# Choosing a doping level from parallel conduction curves

You need a metal–semiconductor contact with a specific resistivity of at most 100 Ω cm², and donor density $N$ is the setting you control. The curves come from a semiclassical tunnelling model of an unnamed semiconductor with round-number parameters, near room temperature. Electrons cross a 0.8 eV barrier from two kinds of conduction valley: heavy ones, and a light one lying 0.1 eV higher.

## Find the path that matters

The valleys don't mix in this model, so their conductances add:

$$\frac{1}{\rho}=\frac{1}{\rho_\text{heavy}}+\frac{1}{\rho_\text{light}}$$

The lower of the two coloured curves therefore carries more current. Find where they cross: there each carries half, and the black curve runs a factor of 2 below them. Then follow the black curve to the dotted target line and note which coloured curve it has joined.

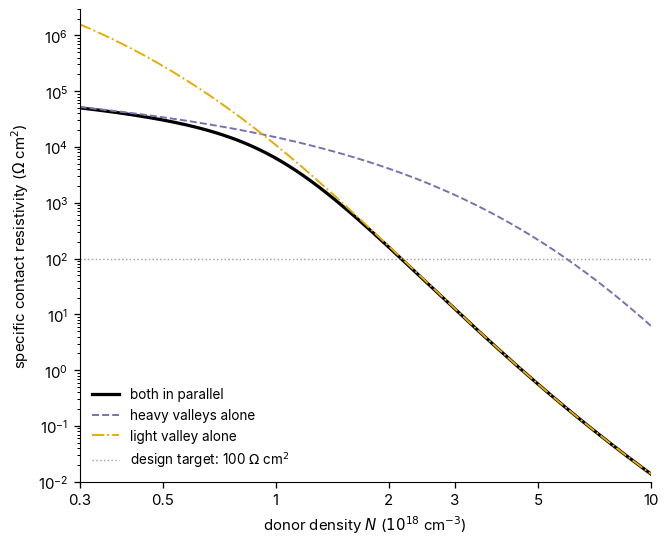

It has joined the light valley's. At $N=2\times10^{18}$ cm⁻³ that valley holds only about 0.04% of the electrons, but its small mass lets them tunnel far more easily. Designing from the dashed curve alone would demand nearly three times the doping.

## Turn the crossing into a setting

Read $N$ where black meets dotted. This is the minimum density, with no margin, so next read the slope. Between $N=2$ and 3 (in units of $10^{18}$ cm⁻³), the black curve drops by a factor of about 13:

$$\frac{\log 13}{\log 1.5}\approx 6.3,\qquad \rho\propto N^{-6.3}$$

If doping comes out 10% low, resistivity rises by $0.9^{-6.3}\approx1.9$. To tolerate that error, divide your minimum by 0.9 and round up: **choose $N=2.5\times10^{18}$ cm⁻³**.

Treat this as the starting value for a test series. The model omits the barrier lowering by image charge and assumes that every donor is ionized; with such a steep curve, a real contact needs its own calibration.